\section{Interface width from a well-mixed reactor after gas switching}

A layer of GaAs is followed by InGaP in a large planetary reactor run at a high growth rate. At time $t=0$ the inlet is switched, and the gas already in the chamber is replaced over a finite time while growth continues. The quantity sought is the resulting profile of the indium fraction $x$ on the group III sublattice.

\subsection*{Model and conventions}

The chamber is modelled as one well-mixed volume. Group III atoms, indium and gallium together, enter at the constant rate $F$ (atoms per time). The indium fraction of this supply is $x_1$ for $t<0$ and $x_2\neq x_1$ for $t>0$. The gas holds $N$ group III atoms, counted whatever molecule carries them.

An atom leaves the gas in one of two ways. The exhaust removes it with frequency $1/\tau_{\mathrm f}$, where $\tau_{\mathrm f}$ is the chamber volume divided by the volume flow at chamber conditions. Deposition removes it with frequency $\kappa$. Both frequencies are constant and equal for indium and gallium. The total removal frequency defines the time $\tau$:
\begin{equation}
\frac{1}{\tau}=\frac{1}{\tau_{\mathrm f}}+\kappa .
\label{eq:tau}
\end{equation}

The inventory obeys $dN/dt=F-N/\tau$. It is steady before the switch, and the switch changes neither $F$ nor $\tau$, so it stays at
\begin{equation}
N=F\tau .
\label{eq:inventory}
\end{equation}
The fraction of the supply that is deposited, the utilisation, is $\eta=\kappa N/F=\kappa\tau$. Multiplying \eqref{eq:tau} by $\tau$ gives $1=\tau/\tau_{\mathrm f}+\eta$, hence
\begin{equation}
\tau=(1-\eta)\,\tau_{\mathrm f}.
\label{eq:util}
\end{equation}
The residence time of a group III atom is therefore shorter than that of the carrier gas whenever part of the supply is deposited.

Deposition is uniform over an area $S$, and each group III atom adds the same volume $\Omega$ to the solid at every composition. The exchange of arsenic for phosphorus is taken to leave $\kappa$ and $\Omega$ unchanged. The growth rate is then constant,
\begin{equation}
G=\frac{\kappa N\Omega}{S}=\frac{\eta F\Omega}{S}.
\label{eq:growth}
\end{equation}
The coordinate $z=Gt$ points in the growth direction and starts at the surface position at the moment of switching. Atoms stay in the layer in which they are deposited.

The progress of the transition is $f=(x-x_1)/(x_2-x_1)$. The 10--90 percent width $W$ is the distance between the planes $f=1/10$ and $f=9/10$. The result to be derived is
\begin{equation}
x(z)=x_2+(x_1-x_2)\,e^{-z/(G\tau)},\qquad W=G\tau\ln 9 ,
\label{eq:result}
\end{equation}
for $z\ge 0$, with $\tau$ from \eqref{eq:tau}.

\subsection*{First derivation: balance of indium in the gas}

Let $x$ be the indium fraction of the gas. The chamber contains $xN$ indium atoms. After the switch the inlet supplies $Fx_2$ of them per time, the exhaust removes $xN/\tau_{\mathrm f}$ and deposition removes $\kappa xN$. The balance is
\begin{equation}
\frac{d(xN)}{dt}=Fx_2-\frac{xN}{\tau_{\mathrm f}}-\kappa xN
=Fx_2-\frac{xN}{\tau}.
\end{equation}
Since $N$ is constant and equal to $F\tau$, division by $F$ gives
\begin{equation}
\tau\,\frac{dx}{dt}=x_2-x .
\label{eq:ode}
\end{equation}

The deposited stream contains $\kappa xN$ indium atoms out of $\kappa N$ group III atoms per time. Its indium fraction is $x$, so the solid formed at time $t$ has the composition of the gas at that time. With $dz=G\,dt$, equation \eqref{eq:ode} becomes an equation for the solid:
\begin{equation}
G\tau\,\frac{dx}{dz}=x_2-x .
\end{equation}
Multiplication by the integrating factor $e^{z/(G\tau)}$ turns this into
\begin{equation}
\frac{d}{dz}\left[(x-x_2)\,e^{z/(G\tau)}\right]=0 .
\end{equation}
The bracket keeps its value at $z=0$. The gas there still has the composition $x_1$, because a finite inflow cannot change a finite inventory in zero time. The bracket therefore equals $x_1-x_2$, which gives the profile in \eqref{eq:result}.

For the width, the profile is written as $f=1-e^{-z/(G\tau)}$ and inverted:
\begin{equation}
z(f)=-G\tau\ln(1-f).
\end{equation}
The two planes lie at $z(1/10)=G\tau\ln(10/9)$ and $z(9/10)=G\tau\ln 10$. Their separation is
\begin{equation}
W=G\tau\left(\ln 10-\ln\frac{10}{9}\right)=G\tau\ln 9 .
\end{equation}

\subsection*{Second derivation: ages of the deposited atoms}

The second route follows single atoms and sets up no differential equation for the composition. The age $a$ of an atom is the time since it entered the chamber. To find the probability $s(a)$ that an atom is still in the gas at age $a$, divide $a$ into $n$ equal intervals. In each interval the atom is removed with probability $a/(n\tau)$, up to terms of higher order in $1/n$, independently of its past. Survival through all intervals has the probability
\begin{equation}
s(a)=\lim_{n\to\infty}\left(1-\frac{a}{n\tau}\right)^{n}=e^{-a/\tau}.
\end{equation}
The mean time spent in the gas is $\int_0^\infty s(a)\,da=\tau$, which identifies $\tau$ as the mean residence time of a group III atom.

At time $t$ the gas contains $F\,s(a)\,da$ atoms with ages between $a$ and $a+da$. Atoms older than $t$ entered before the switch. Their share of the gas is
\begin{equation}
p(t)=\frac{\int_t^\infty F\,s(a)\,da}{\int_0^\infty F\,s(a)\,da}
=\frac{F\tau\,e^{-t/\tau}}{F\tau}=e^{-t/\tau}.
\end{equation}
Deposition takes atoms regardless of age, so $p(t)$ is also the share of old atoms in the solid formed at time $t$. Removal takes indium and gallium with equal frequency, so the old atoms retain the indium fraction $x_1$ of their supply and the new atoms retain $x_2$. The solid is a mixture of the two groups:
\begin{equation}
x=p\,x_1+(1-p)\,x_2=x_2+(x_1-x_2)\,p .
\end{equation}
Inserting $t=z/G$ in $p$ gives the profile in \eqref{eq:result}.

The width follows from the share of old atoms without locating either plane. Because $f=1-p$, the share falls from $9/10$ to $1/10$ across the distance $W$, which is a factor of 9. An advance by $W$ multiplies $p$ by $e^{-W/(G\tau)}$ from any starting plane. Hence
\begin{equation}
e^{-W/(G\tau)}=\frac{1}{9},\qquad W=G\tau\ln 9 .
\end{equation}

\subsection*{A model reactor}

Take an assumed growth rate $G=5\ \mathrm{nm/s}$, an assumed flow residence time $\tau_{\mathrm f}=0.25\ \mathrm{s}$ and an assumed utilisation $\eta=0.4$. The indium fraction of the supply is switched from $x_1=0$ to $x_2=0.5$. Equation \eqref{eq:util} gives $\tau=0.150\ \mathrm{s}$, so that $G\tau=0.750\ \mathrm{nm}$ and
\begin{equation}
W=1.65\ \mathrm{nm}.
\end{equation}
The indium fraction passes 0.050 at $z=0.0790$ nm and 0.45 at $z=1.73$ nm. Using $\tau_{\mathrm f}$ in place of $\tau$ would give 2.75 nm, too large by the factor $1/(1-\eta)$.

The indium fraction $x$ of the solid is plotted against the position $z\ge 0$ for $G=5\ \mathrm{nm/s}$, $\tau_{\mathrm f}=0.25\ \mathrm{s}$, $\eta=0.4$, $x_1=0$ and $x_2=0.5$, once with $\tau$ and once with $\tau_{\mathrm f}$ in its place. Both curves start at $x_1$ and approach $x_2$, but the one with $\tau_{\mathrm f}$ rises more slowly and crosses the levels $f=1/10$ and $f=9/10$ at planes that lie farther apart.

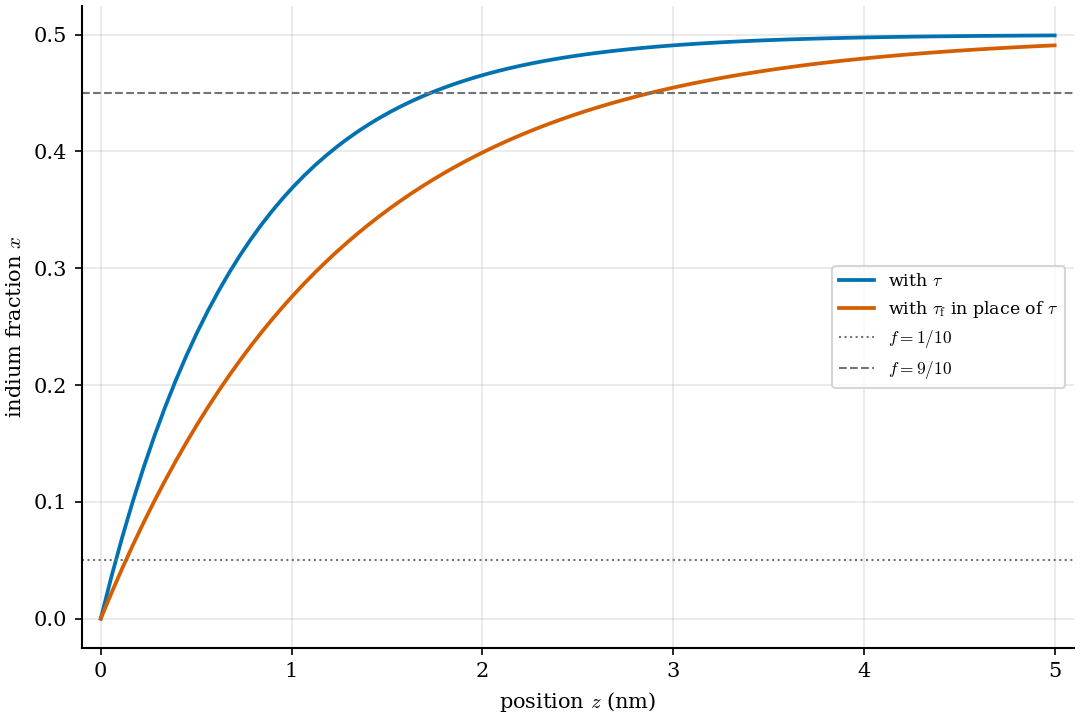

The effect of a higher growth rate depends on how it is obtained. Equations \eqref{eq:util} and \eqref{eq:growth} combine to
\begin{equation}
G\tau=\frac{F\Omega\tau_{\mathrm f}}{S}\,\eta(1-\eta).
\end{equation}
Raising $F$ at fixed $\eta$ and $\tau_{\mathrm f}$ widens the interface in proportion to $G$. Raising $\eta$ through $\kappa$ at fixed $F$ and $\tau_{\mathrm f}$ widens it for $\eta<1/2$ and narrows it for $\eta>1/2$, since the derivative of $\eta(1-\eta)$ is $1-2\eta$.

\subsection*{What each route assumes}

Both routes use a sudden inlet switch at constant total supply, a well-mixed gas, deposition without delay, a constant growth rate and no redistribution of atoms in the solid. Both describe expected numbers of atoms, so counting fluctuations do not enter.

The balance route also assumes:
\begin{itemize}
\item The inventory $N$ stays constant after the switch, and the gas has composition $x_1$ at $t=0$.
\item Exhaust and deposition each withdraw indium and gallium in the ratio present in the gas. With total withdrawal equal to $F$, the balance is then $N\,dx/dt=F(x_2-x)$. This form needs the ratio $\tau=N/F$ and no separate rate law for deposition.
\end{itemize}

The age route also assumes:
\begin{itemize}
\item Each atom has a constant removal probability per time, independent of its age and of its element. This premise produces the exponential $s(a)$.
\item The supply had rate $F$ and composition $x_1$ at all times before the switch. The gas composition at $t=0$ then follows from $p(0)=1$ and is not a separate initial condition.
\end{itemize}